\section{The readsorption penalty in desorption-limited rinsing}

An ion that has left a wafer surface stays in the rinse tank until the outflow carries it away, and during that stay it can adsorb again. The following problems derive the factor by which readsorption slows the cleaning of the surface, find what an increase of flow can recover, and apply the result to sulfate on a batch of oxide-covered wafers.

Wafers of total wetted area $A$ stand in a tank that holds a liquid volume $V$. Water free of the contaminant enters at the volumetric flow $Q$, and the same flow leaves. The coverage $\sigma$ is the number of adsorbed ions per unit area, and $c$ is the number of dissolved ions per unit volume. The model rests on four premises.
\begin{enumerate}
\item The liquid is well mixed, so that the wafers and the outflow see the same concentration $c$.
\item The surface is uniform and its kinetics are linear. The desorption flux is $k_d\sigma$, where $k_d$ is a rate. The adsorption flux is $k_a c$, where $k_a$ is a velocity; adsorbed ions do not block sites or interact.
\item The quantities $A$, $V$, $Q$, $k_d$ and $k_a$ are constant in time and positive unless stated otherwise. The contaminant does not react in the liquid or adsorb on the tank walls.
\item The rinse starts at $t=0$ with $\sigma=\sigma_0$ and $c=0$.
\end{enumerate}
When different flows are compared, $k_d$ and $k_a$ are held fixed.

\subsection*{Problem 1. The balances and the stagnant tank}

Write the balances for the surface and for the liquid. Find the relation between $\sigma$ and $c$ at adsorption equilibrium, and solve for the coverage when $Q=0$.

\paragraph{Solution.}
Count the net flux $J=k_d\sigma-k_a c$ as positive from the surface into the liquid. The surface loses $J$ per unit area. The liquid gains $AJ$ from the wafers and loses $Qc$ to the drain. Hence
\begin{equation}
\frac{d\sigma}{dt}=-k_d\sigma+k_a c ,
\label{eq:surface}
\end{equation}
\begin{equation}
V\frac{dc}{dt}=Ak_d\sigma-(Q+Ak_a)\,c .
\label{eq:liquid}
\end{equation}
Multiplying the first equation by $A$ and adding the second gives the balance for the whole inventory,
\begin{equation}
\frac{d}{dt}\,(A\sigma+Vc)=-Qc .
\label{eq:inventory}
\end{equation}
The product $Ak_a$ has the dimension of a volumetric flow. In Eq.~\eqref{eq:liquid} it stands beside $Q$: the wafers and the drain compete for the dissolved ions.

At equilibrium $J=0$, so that
\begin{equation}
\sigma=Kc ,\qquad K=\frac{k_a}{k_d} .
\label{eq:K}
\end{equation}
The partition coefficient $K$ is a length, and $KA$ is the volume of liquid that holds as many ions as the surface with which it is in equilibrium.

For $Q=0$ the inventory is conserved, and $c=A(\sigma_0-\sigma)/V$. Inserting this in Eq.~\eqref{eq:surface} leaves one linear equation, whose solution is
\begin{equation}
\frac{\sigma(t)}{\sigma_0}=\frac{KA+V\exp[-(k_d+Ak_a/V)\,t]}{KA+V} .
\label{eq:stagnant}
\end{equation}
A stagnant bath therefore leaves the fraction $KA/(KA+V)$ of the contaminant on the wafers, however long it lasts.

\subsection*{Problem 2. The quasi-steady decay}

Suppose that the liquid follows the surface without delay, so that the storage term $V\,dc/dt$ can be dropped from Eq.~\eqref{eq:liquid}. Find the concentration and the decay rate of the coverage, and interpret the limits of large and small flow.

\paragraph{Solution.}
Without the storage term, Eq.~\eqref{eq:liquid} is algebraic. Define the readsorption number
\begin{equation}
\beta=\frac{Ak_a}{Q} .
\label{eq:beta}
\end{equation}
The concentration is then
\begin{equation}
c=\frac{Ak_d\sigma}{Q+Ak_a}=\frac{\beta}{1+\beta}\,\frac{\sigma}{K} .
\label{eq:cqs}
\end{equation}
The liquid holds the fraction $\beta/(1+\beta)$ of the concentration that would be in equilibrium with the surface. The adsorption flux $k_a c$ is the same fraction of the desorption flux $k_d\sigma$, so Eq.~\eqref{eq:surface} becomes $d\sigma/dt=-k_d\sigma/(1+\beta)$. The coverage decays as
\begin{equation}
\sigma(t)=\sigma_0\,e^{-k_{\mathrm{eff}}t},\qquad
k_{\mathrm{eff}}=\frac{k_d}{1+Ak_a/Q} .
\label{eq:keff}
\end{equation}
The factor $1+\beta$ by which the decay is slower than free desorption is the \emph{readsorption penalty}. The corresponding time constant is a sum of two terms,
\begin{equation}
\tau_{\mathrm{qs}}=\frac{1}{k_{\mathrm{eff}}}=\frac{1}{k_d}+\frac{KA}{Q} .
\label{eq:tauqs}
\end{equation}

For $Q\gg Ak_a$ the first term dominates. The liquid is far below equilibrium with the surface, and $k_{\mathrm{eff}}$ tends to $k_d$. For $Q\ll Ak_a$ the second term dominates. The liquid is then close to equilibrium, $c\simeq\sigma/K$, and $k_{\mathrm{eff}}\simeq Q/(KA)$: one time constant is the time needed to pass the volume $KA$ through the tank. In this limit the kinetic constants enter through their ratio, so multiplying both by a common factor leaves the decay rate unchanged.

\subsection*{Problem 3. Counting the readsorptions}

Follow a single ion that is adsorbed at $t=0$. Find the mean number of times it readsorbs, the distribution of the total time it spends on the surface, and the mean time it spends in the liquid. Use the results to identify what the quasi-steady treatment omits.

\paragraph{Solution.}
Because the balances are linear, their coefficients are transition rates for independent ions. An adsorbed ion desorbs at the rate $k_d$. A dissolved ion leaves through the drain at the rate $Q/V$ and readsorbs at the rate $Ak_a/V$. A stay in the liquid thus has the mean duration $V/(Q+Ak_a)$, whichever way it ends, and it ends in the drain with the probability
\begin{equation}
p=\frac{Q}{Q+Ak_a}=\frac{1}{1+\beta} .
\label{eq:p}
\end{equation}
The ion leaves after its $n$th desorption if it is recaptured $n-1$ times and then escapes, which has the probability $p(1-p)^{n-1}$. The mean number of desorptions is
\begin{equation}
\langle n\rangle=\sum_{n=1}^{\infty}n\,p\,(1-p)^{n-1}=\frac{1}{p}=1+\beta .
\label{eq:nmean}
\end{equation}
The mean number of readsorptions is one less, and so equals $\beta$.

The sum $t_s$ of $n$ independent, exponentially distributed stays on the surface has the gamma density $k_d^{\,n}t_s^{\,n-1}e^{-k_dt_s}/(n-1)!$. Averaging over $n$ sums an exponential series:
\begin{equation}
\sum_{n=1}^{\infty}p\,(1-p)^{n-1}\,
\frac{k_d^{\,n}t_s^{\,n-1}}{(n-1)!}\,e^{-k_dt_s}
=p\,k_d\,e^{-pk_dt_s} .
\label{eq:gamma}
\end{equation}
The total time on the surface is exponentially distributed with the rate $pk_d=k_{\mathrm{eff}}$. No assumption about the size of $V$ was needed for this result.

The ion also makes $1+\beta$ stays in the liquid on average, with the mean total duration $(1+\beta)V/(Q+Ak_a)=V/Q$. Its mean time in the tank is
\begin{equation}
\langle t\rangle=\frac{1+\beta}{k_d}+\frac{V}{Q} .
\label{eq:tmean}
\end{equation}
Equation~\eqref{eq:keff} keeps the time on the surface and omits the time in the liquid. The ratio of the omitted mean time to the retained one is
\begin{equation}
\eta=\frac{V/Q}{(1+\beta)/k_d}=\frac{k_dV}{Q+Ak_a} .
\label{eq:eta}
\end{equation}
We call a rinse \emph{desorption-limited} when $\eta\ll1$, that is, when an ion spends most of its time in the tank waiting to desorb.

\subsection*{Problem 4. The error of the quasi-steady law}

Solve Eqs.~\eqref{eq:surface} and \eqref{eq:liquid} with the storage term retained. Show that $\eta$ bounds the departure from Eq.~\eqref{eq:keff}, and that the coverage cannot fall faster than by free desorption.

\paragraph{Solution.}
A mode in which $\sigma$ and $c$ are proportional to $e^{-t/\tau}$ exists if
\[
\Bigl(k_d-\frac{1}{\tau}\Bigr)\Bigl(\frac{Q+Ak_a}{V}-\frac{1}{\tau}\Bigr)=\frac{Ak_ak_d}{V} .
\]
With $y=k_d\tau$ and $\varepsilon=k_dV/Q=(1+\beta)\eta$, this condition reads
\begin{equation}
P(y)=y^2-(1+\beta+\varepsilon)\,y+\varepsilon=0 .
\label{eq:char}
\end{equation}
Its roots belong to a slow and a fast mode, with the time constants $\tau_s=y_s/k_d$ and $\tau_f=y_f/k_d$:
\begin{equation}
y_{s,f}=\frac{1}{2}\Bigl[1+\beta+\varepsilon\pm\sqrt{(1+\beta+\varepsilon)^2-4\varepsilon}\,\Bigr] .
\label{eq:roots}
\end{equation}
Since $P(0)=\varepsilon$ is positive while $P(1)=-\beta$ and $P(1+\beta)=-\beta\varepsilon$ are negative, the roots are real and ordered as $0<y_f<1<1+\beta<y_s$.

The initial conditions require $\sigma=\sigma_0$ and $d\sigma/dt=-k_d\sigma_0$ at $t=0$. They fix the weights of the two modes:
\begin{equation}
\frac{\sigma(t)}{\sigma_0}=w_s\,e^{-t/\tau_s}+w_f\,e^{-t/\tau_f},
\label{eq:full}
\end{equation}
\begin{equation}
w_s=\frac{y_s(1-y_f)}{y_s-y_f},\qquad
w_f=\frac{y_f(y_s-1)}{y_s-y_f} .
\label{eq:weights}
\end{equation}
Both weights are positive, and their sum is one.

The sum of the roots is $1+\beta+\varepsilon$, and $y_f$ is positive, so $y_s<1+\beta+\varepsilon$. Their product is $\varepsilon$, so $y_f=\varepsilon/y_s<\eta$. Finally, $y_s-1<y_s-y_f$ gives $w_f<y_f$. Together these inequalities yield
\begin{equation}
1<\frac{\tau_s}{\tau_{\mathrm{qs}}}<1+\eta ,\qquad
\tau_f<\frac{V}{Q+Ak_a},\qquad w_f<\eta .
\label{eq:bounds}
\end{equation}
Dropping the fast term from Eq.~\eqref{eq:full} lowers the right-hand side, and replacing $\tau_f$ by $\tau_s$ raises it. For $t>0$ it follows that
\begin{equation}
(1-\eta)\,e^{-k_{\mathrm{eff}}t}<\frac{\sigma(t)}{\sigma_0}<e^{-k_{\mathrm{eff}}t/(1+\eta)} .
\label{eq:envelope}
\end{equation}
Both bounds approach Eq.~\eqref{eq:keff} as $\eta\to0$. The range of the quasi-steady law is therefore set by the four premises and by $\eta\ll1$. Because $\eta<k_dV/(Ak_a)=V/(KA)$, a tank with $V\ll KA$ meets this condition at every flow.

The concentration follows from Eq.~\eqref{eq:surface} and from $(1-y_f)(y_s-1)=-P(1)=\beta$:
\begin{equation}
c(t)=\frac{\sigma_0}{K}\,\frac{\beta}{y_s-y_f}\,\bigl(e^{-t/\tau_s}-e^{-t/\tau_f}\bigr) .
\label{eq:cfull}
\end{equation}
It is positive for $t>0$. Equation~\eqref{eq:surface} then gives $d\sigma/dt>-k_d\sigma$, and so $\sigma>\sigma_0e^{-k_dt}$ for every flow and every tank volume.

\subsection*{Problem 5. What more flow can achieve}

A rinse is to reduce the coverage by a factor $R>1$. In the quasi-steady regime, find how the decay rate, the rinse time and the water consumption depend on $Q$. At what flow is the product of time and water smallest?

\paragraph{Solution.}
Differentiation of Eq.~\eqref{eq:keff} gives the sensitivity of the rate to the flow,
\begin{equation}
\frac{\partial\ln k_{\mathrm{eff}}}{\partial\ln Q}=\frac{\beta}{1+\beta}=\frac{Ak_a}{Q+Ak_a} .
\label{eq:sens}
\end{equation}
The rate rises with $Q$ at every flow, but the sensitivity falls from one at small flow, through $1/2$ at $Q=Ak_a$, toward zero at large flow. Doubling the flow multiplies the rate by $(1+\beta)/(1+\beta/2)$. Since $k_{\mathrm{eff}}<k_d$, no increase of flow can multiply it by as much as $1+\beta$, with $\beta$ taken at the starting flow. The gain that remains is thus small once $Q\gg Ak_a$. To reach a fraction $f<1$ of the limiting rate $k_d$, the flow has to be
\begin{equation}
Q_f=\frac{f}{1-f}\,Ak_a .
\label{eq:Qf}
\end{equation}

The rinse time $t_R=\tau_{\mathrm{qs}}\ln R$ and the water volume $W=Qt_R$ are
\begin{equation}
t_R=t_{\min}\,(1+\beta),\qquad t_{\min}=\frac{\ln R}{k_d},
\label{eq:tR}
\end{equation}
\begin{equation}
W=W_{\min}\Bigl(1+\frac{1}{\beta}\Bigr),\qquad W_{\min}=KA\ln R .
\label{eq:W}
\end{equation}
The time approaches its lower limit at large flow, and the water volume approaches its lower limit at small flow. Their product is
\begin{equation}
t_RW=t_{\min}W_{\min}\Bigl(2+\beta+\frac{1}{\beta}\Bigr) .
\label{eq:product}
\end{equation}
Its derivative with respect to $\beta$ is proportional to $1-1/\beta^2$, so the minimum lies at $\beta=1$, that is, at $Q=Ak_a$. There the time and the water volume are each twice their lower limit. If instead a rinse time $t_*>t_{\min}$ is prescribed, Eq.~\eqref{eq:tR} gives the required flow as
\begin{equation}
Q_*=\frac{Ak_a}{t_*/t_{\min}-1},
\label{eq:Qstar}
\end{equation}
which diverges as $t_*$ approaches $t_{\min}$.

\subsection*{Problem 6. A transport film at the surface}

Relax the first premise by placing a film between the surface and the mixed liquid. The film stores no ions and passes the flux $k_m(c_s-c)$, where $c_s$ is the concentration at the surface and $k_m$ is a mass-transfer coefficient independent of $Q$. The surface itself has the constants $k_d^0$ and $k_a^0$. Show that Eq.~\eqref{eq:keff} keeps its form.

\paragraph{Solution.}
The net flux that leaves the surface crosses the film, so
\[
J=k_d^0\sigma-k_a^0c_s=k_m(c_s-c) .
\]
Solving for the surface concentration gives $c_s=(k_d^0\sigma+k_mc)/(k_a^0+k_m)$. Substitution returns $J=k_d\sigma-k_ac$ with
\begin{equation}
k_d=\frac{k_d^0}{1+k_a^0/k_m},\qquad
k_a=\frac{k_a^0}{1+k_a^0/k_m} .
\label{eq:film}
\end{equation}
The balances of Problem~1 and all their consequences hold with these effective constants. The film divides both by the same factor and leaves $K=k_a^0/k_d^0$ unchanged. Equation~\eqref{eq:tauqs} becomes
\begin{equation}
\tau_{\mathrm{qs}}=\frac{1}{k_d^0}+\frac{K}{k_m}+\frac{KA}{Q} .
\label{eq:series}
\end{equation}
The three terms are the times attributable to desorption, to recapture from within the film, and to recapture from the mixed liquid. Raising $k_m$ at fixed $Q$ shortens the second term and leaves the third as it is.

\subsection*{Problem 7. Sulfate on a batch of oxide wafers}

A batch of $N=50$ wafers of diameter $d=300$~mm, covered with oxide on both faces, is rinsed in $V=30$~L of water at $Q=20$~L/min. Leave the wafer edges out of the area. Treat sulfate as a single species that obeys the four premises, with the assumed effective constants $k_d=0.2~\mathrm{min}^{-1}$ and $k_a=0.01$~cm/s. These constants define a model surface, and the results below belong to that model. The coverage is to be reduced by the factor $R=10$.
\begin{enumerate}
\item[(a)] Find the readsorption penalty, the rinse time and the water consumption.
\item[(b)] Compare the rinse time with that of the two-mode solution.
\item[(c)] Tabulate the effect of changing the flow. Can the rinse be completed in $15$~min, or in $10$~min?
\item[(d)] Compare the batch with a single wafer in the same tank at the same flow.
\end{enumerate}

\paragraph{Solution.}
(a) The wetted area and the flow with which the wafers compete for dissolved sulfate are
\[
A=\frac{N\pi d^2}{2}=7.07~\mathrm{m}^2,\qquad
Ak_a=42.4~\mathrm{L/min} .
\]
The partition coefficient is $K=3$~cm, so $KA=212$~L. By Eq.~\eqref{eq:stagnant}, a stagnant bath would leave $87.6$\,\% of the sulfate on the wafers. At the stated flow,
\[
\beta=2.12,\qquad
k_{\mathrm{eff}}=\frac{k_d}{1+\beta}=0.0641~\mathrm{min}^{-1} .
\]
A desorbed ion escapes with the probability $p=0.320$, and the readsorption penalty is $3.12$. Free desorption would reach the target in $t_{\min}=11.5$~min. With readsorption the rinse takes $t_R=35.9$~min and uses $W=719$~L of water, against the lower limit $W_{\min}=488$~L.

(b) Here $\varepsilon=0.300$ and $\eta=0.0961$. Equations~\eqref{eq:roots} and \eqref{eq:weights} give
\[
\tau_s=16.7~\mathrm{min},\qquad
\tau_f=0.450~\mathrm{min},\qquad
w_f=0.0648 .
\]
The slow time constant exceeds $\tau_{\mathrm{qs}}=15.6$~min by $6.7$\,\%, within the bound of Eq.~\eqref{eq:bounds}. Let $t_R'$ be the time at which Eq.~\eqref{eq:full} equals $1/R$. For $\eta<1$, Eq.~\eqref{eq:envelope} confines it to
\[
t_R\Bigl[1+\frac{\ln(1-\eta)}{\ln R}\Bigr]<t_R'<(1+\eta)\,t_R ,
\]
that is, between $34.3$ and $39.4$~min. Numerical solution gives $t_R'=37.2$~min, which is $3.6$\,\% longer than $t_R$. This difference is smaller than that between the time constants because the slow mode starts from the weight $w_s<1$.

(c) The same formulas give the following values at five flows, each twice the one before.
\begin{center}
\begin{tabular}{cccccc}
\hline
$Q$ (L/min) & $\beta$ & $k_{\mathrm{eff}}/k_d$ & $t_R$ (min) & $t_R'$ (min) & $W$ (L) \\
\hline
$10$ & $4.24$ & $0.191$ & $60.3$ & $63.4$ & $603$ \\
$20$ & $2.12$ & $0.320$ & $35.9$ & $37.2$ & $719$ \\
$40$ & $1.06$ & $0.485$ & $23.7$ & $24.2$ & $949$ \\
$80$ & $0.530$ & $0.654$ & $17.6$ & $17.8$ & $1409$ \\
$160$ & $0.265$ & $0.790$ & $14.6$ & $14.6$ & $2330$ \\
\hline
\end{tabular}
\end{center}
The relative excess of $t_R'$ over $t_R$ is largest in the first row, where it is $5.1$\,\%. The first doubling of the flow shortens $t_R$ by the factor $1.68$ and raises the water consumption by the factor $1.19$. The last doubling shortens it by the smaller factor $1.21$ and raises the consumption by the larger factor $1.65$. The product of time and water is smallest at $Q=Ak_a=42.4$~L/min, where $t_R=23.0$~min and $W=977$~L.

By Eq.~\eqref{eq:Qstar}, a quasi-steady rinse of $15$~min requires $Q_*=140$~L/min. Reaching $9/10$ of the limiting rate requires $9Ak_a=382$~L/min, by Eq.~\eqref{eq:Qf}. A rinse of $10$~min is shorter than $t_{\min}$, and by the last result of Problem~4 it misses the target at every flow.

The plot below shows the rinse time and the water consumption of this batch against the flow, each divided by its lower limit, for $V=30$~L and $R=10$ with $k_d$ and $k_a$ held fixed. The quasi-steady curves cross at $Q=Ak_a=42.4$~L/min, where both are twice their lower limit; well above this flow, more water buys little time, and well below it, a longer rinse saves little water. The two-mode time $t_R'$ lies slightly above $t_R$ and approaches it as the flow increases.

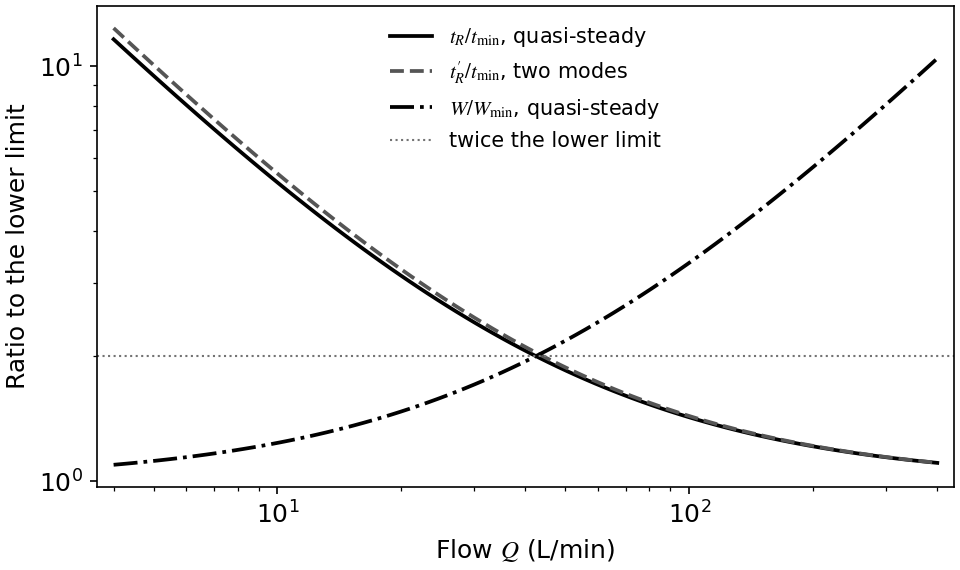

(d) A single wafer has the area $A/N$ and hence $\beta=0.0424$. Its rinse takes $t_R=12.0$~min, or $t_R'=12.1$~min by the two-mode solution, both close to $t_{\min}$. With the same surface, tank and flow, the quasi-steady rinse of the full batch takes $2.99$ times as long. Since area and flow enter $k_{\mathrm{eff}}=k_d/(1+Ak_a/Q)$ through the ratio $A/Q$, the batch attains the quasi-steady decay rate of the single wafer when its flow is $N=50$ times as large.